Smoothing of a silicon fin sidewall by surface diffusion in hydrogen

A sinusoidal corrugation of wavelength L and small slope on a fin sidewall decays under surface diffusion as

A(t) = A(0) exp[−B (2π/L)⁴ t],  B = D_s γ Ω² n_s/(kT).

Here A is the amplitude, D_s the diffusivity of the mobile surface atoms, n_s their number per area on a flat surface, γ the surface free energy per area, Ω the volume per atom in the solid, k the Boltzmann constant and T the temperature. The derivation obtains this law from the premises that follow.

Premises and conventions

Geometry. The mean sidewall is a plane. The coordinate x runs along the fin, and h(x,t) is the height of the surface above the mean plane, counted positive towards the gas. The ridges run parallel to the height of the fin, so h does not depend on the coordinate in that direction. The sidewall is treated as unbounded and exchanges no atoms with the top or the foot of the fin. Subscripts x and t on h, n, J and μ denote partial derivatives.

Energy. The surface free energy γ refers to the surface in contact with H₂ at fixed temperature and pressure. It is isotropic, which means that it has the same value for every surface orientation, and it does not depend on curvature. Stress contributes nothing to the chemical potential.

Transport. Silicon moves through a dilute population of mobile surface atoms with a uniform diffusivity D_s. There is no evaporation, deposition, etching or diffusion through the bulk. Exchange between the solid and the mobile population is fast enough to keep the two in local equilibrium. The hydrogen ambient enters through the values of γ, n_s and D_s, which are constant during the anneal.

Small amplitude. The slope h_x and the relative change of the mobile density are small compared with 1. The evolution equation is kept to first order in h.

Chemical potential of a curved surface

Per unit length along the ridges, the surface free energy of a stretch containing a whole number of wavelengths is

E = γ ∫ √(1 + h_x²) dx.  (1)

Let the profile change by a small periodic amount δh(x). The first-order change of E is

δE = γ ∫ [h_x/√(1 + h_x²)] (δh)_x dx.

Integration by parts moves the derivative from δh to the bracket. The boundary terms cancel because h and δh are periodic, and so

δE = −γ ∫ [h_x/√(1 + h_x²)]_x δh dx.

Carrying out the derivative gives

[h_x/√(1 + h_x²)]_x = h_xx/√(1 + h_x²) − h_x² h_xx/(1 + h_x²)^(3/2) = h_xx/(1 + h_x²)^(3/2).

With the curvature defined as

κ = −h_xx/(1 + h_x²)^(3/2),  (2)

which is positive at a crest, the energy change becomes

δE = γ ∫ κ δh dx.  (3)

The change δh adds δh dx/Ω atoms between x and x + dx. Each of them also brings the free energy μ₀ that an atom has in the solid below a flat surface. The total free energy change is therefore ∫ (μ₀ + γΩκ) δh dx/Ω. By definition of the local chemical potential μ, the same change is ∫ μ δh dx/Ω. Since δh is an arbitrary periodic function, the integrands must agree:

μ = μ₀ + γΩκ.  (4)

An atom at a crest thus has a higher chemical potential than an atom in a trough.

Density and flux of the mobile atoms

For a dilute population of density n per area, the chemical potential is that of an ideal two-dimensional solution. Measured from the density n_s that is in equilibrium with a flat surface, it reads

μ_m = μ₀ + kT ln(n/n_s).

Local equilibrium requires μ_m = μ. With equation (4) this gives

n = n_s exp(Γκ),  Γ = γΩ/(kT),  (5)

where Γ is a length. Fick's law along the arc length s of the profile gives the number of atoms that pass a line parallel to the ridges, per unit length of that line and per unit time:

J = −D_s ∂n/∂s = −(D_s n/kT) ∂μ/∂s.  (6)

The second form follows from equation (5), because ∂n/∂s = (n/kT) ∂μ/∂s. It shows that atoms move from high to low chemical potential, hence from crests to troughs.

First order in the height

The arc length obeys ds = √(1 + h_x²) dx. The square root differs from 1 by a term of second order in h, so ∂/∂s may be replaced by ∂/∂x. For the same reason equation (2) reduces to κ = −h_xx. The exponential in equation (5) becomes 1 + Γκ, and

n = n_s (1 − Γ h_xx),  (7)

J = −D_s n_x = D_s n_s Γ h_xxx.  (8)

Conservation of atoms

Between x and x + dx, the solid holds h dx/Ω atoms above the mean plane, and the mobile population holds n dx atoms to first order. Their sum changes through the difference of the fluxes at the two ends:

h_t/Ω + n_t = −J_x.  (9)

Multiplication by Ω and insertion of equations (7) and (8) give

h_t − Ω n_s Γ h_xxt = −B h_xxxx,  (10)

with

B = D_s n_s Γ Ω = D_s γ Ω² n_s/(kT).  (11)

The two powers of Ω have separate origins. One converts the energy per volume γκ into an energy per atom in equation (4), and the other converts a number of atoms into a displaced volume in equation (10). The unit of B is length to the fourth power per time.

The coefficient B contains D_s and n_s as a product. If the density N of all surface sites is used in place of n_s, the diffusivity paired with it must be D_s n_s/N, so that the product stays the same.

Decay of one sinusoidal component

Let h = A(t) cos(qx) with q = 2π/L. Two derivatives with respect to x multiply the cosine by −q², and four multiply it by q⁴. Equation (10) becomes

(1 + S) dA/dt = −B q⁴ A,  S = Ω n_s Γ q².  (12)

The number S is the ratio of the material stored in the modulation of the mobile density to the material stored in the corrugation of the solid. The solution of equation (12) is

A(t) = A(0) exp[−B q⁴ t/(1 + S)].  (13)

The final premise is S ≪ 1, which means that the modulation of the mobile density stores little material compared with the corrugation of the solid. Setting S = 0 yields the result

A(t) = A(0) exp(−t/τ),  τ = 1/(B q⁴) = L⁴/(16π⁴B).  (14)

Doubling the wavelength multiplies the decay time by 16. Two of the four powers of q come from the curvature in equation (4). A third comes from the gradient that drives the flux, and the fourth from the divergence of the flux.

Check by the energy balance

The decay rate can be confirmed by comparing the surface energy that is lost with the free energy dissipated by the flux. To second order in the amplitude, √(1 + h_x²) − 1 = h_x²/2. The mean excess energy per area of the sidewall is therefore

e = (γ/2)⟨h_x²⟩ = γ q² A²/4,

where the angle brackets denote the mean over one wavelength and ⟨sin²(qx)⟩ = 1/2 has been used. With dA/dt = −B q⁴ A from equation (14),

de/dt = (γ q²/2) A dA/dt = −γ B q⁶ A²/2.  (15)

On the other side, a flux J along a gradient μ_x changes the free energy per area at the rate ⟨J μ_x⟩. For the cosine profile h_xxx = q³ A sin(qx), so that

J = D_s n_s Γ q³ A sin(qx),  μ_x = −γΩ q³ A sin(qx).

The mean of the product is

⟨J μ_x⟩ = −D_s n_s Γ γΩ q⁶ A²/2 = −γ B q⁶ A²/2,  (16)

where equation (11) has been used in the last step. Equations (15) and (16) agree, which confirms both the sign and the numerical factor of the decay rate.

Roughness with several wavelengths

With S = 0, equation (10) is linear and has constant coefficients. A periodic profile made of components with distinct wavenumbers q_m, amplitudes A_m and phases φ_m therefore evolves as

h(x,t) = Σ_m A_m(0) exp(−B q_m⁴ t) cos(q_m x + φ_m),  (17)

provided that the slope of the whole profile is small. The mean-square roughness is the mean of h² over the common period. Cross terms between distinct wavenumbers average to zero, which leaves

σ²(t) = (1/2) Σ_m A_m(0)² exp(−2B q_m⁴ t).  (18)

The contribution of each component to σ² thus decays at twice the rate of its amplitude. After an anneal of duration t, the component reduced by exactly the factor e in amplitude has the wavelength

L_c = 2π (Bt)^(1/4),  (19)

which follows from setting B(2π/L_c)⁴ t = 1. Components shorter than L_c are reduced by more than this factor, and longer ones by less, because the decay rate falls as the wavelength grows.

Numerical illustration

Consider a model silicon fin in H₂ at 900 °C, which is 1173.15 K. The sidewall roughness is one sinusoidal component with a wavelength of 100 nm and an initial amplitude of 1 nm. The anneal lasts 60 s.

The model uses the following assumed parameters:

γ = 1 J/m²
Ω = 0.02 nm³
n_s = 10¹³ cm⁻²
D_s = 10⁻⁸ cm²/s

The times and amplitudes below belong to this model.

The small quantities of the derivation are evaluated first. The largest initial slope is qA(0) = 0.0628. The length Γ is 1.23 nm, and the largest initial relative change of the mobile density is Γq²A(0) = 0.00487. The storage ratio is S = 9.75 × 10⁻⁶. All three are small compared with 1, as the derivation requires.

Equation (11) gives

B = 2470 nm⁴/s,

and equation (14) gives the decay time

τ = 26.0 s.

After the anneal, the fraction exp(−t/τ) = 0.0993 of the initial amplitude remains, so the amplitude is 0.0993 nm. A reduction of the amplitude to one tenth takes τ ln 10 = 59.8 s.

For the same anneal, equation (19) gives L_c = 123 nm. The wavelength of the sidewall roughness lies below L_c, in accordance with a reduction by more than the factor e.

Short wavelengths are almost erased while long ones keep most of their amplitude, and a tenfold longer anneal moves this transition to wavelengths larger by a factor of only 1.78. The curves give the remaining fraction A(t)/A(0) from equation (14) against the wavelength L for anneals of 6 s, 60 s and 600 s, with the temperature and the assumed parameters of the model held fixed. Each curve crosses the horizontal line at 1/e where L equals its L_c.

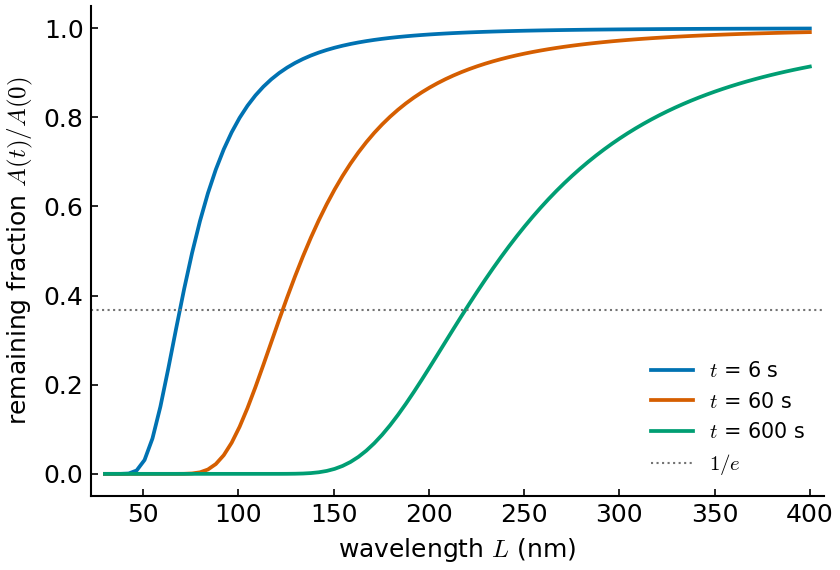

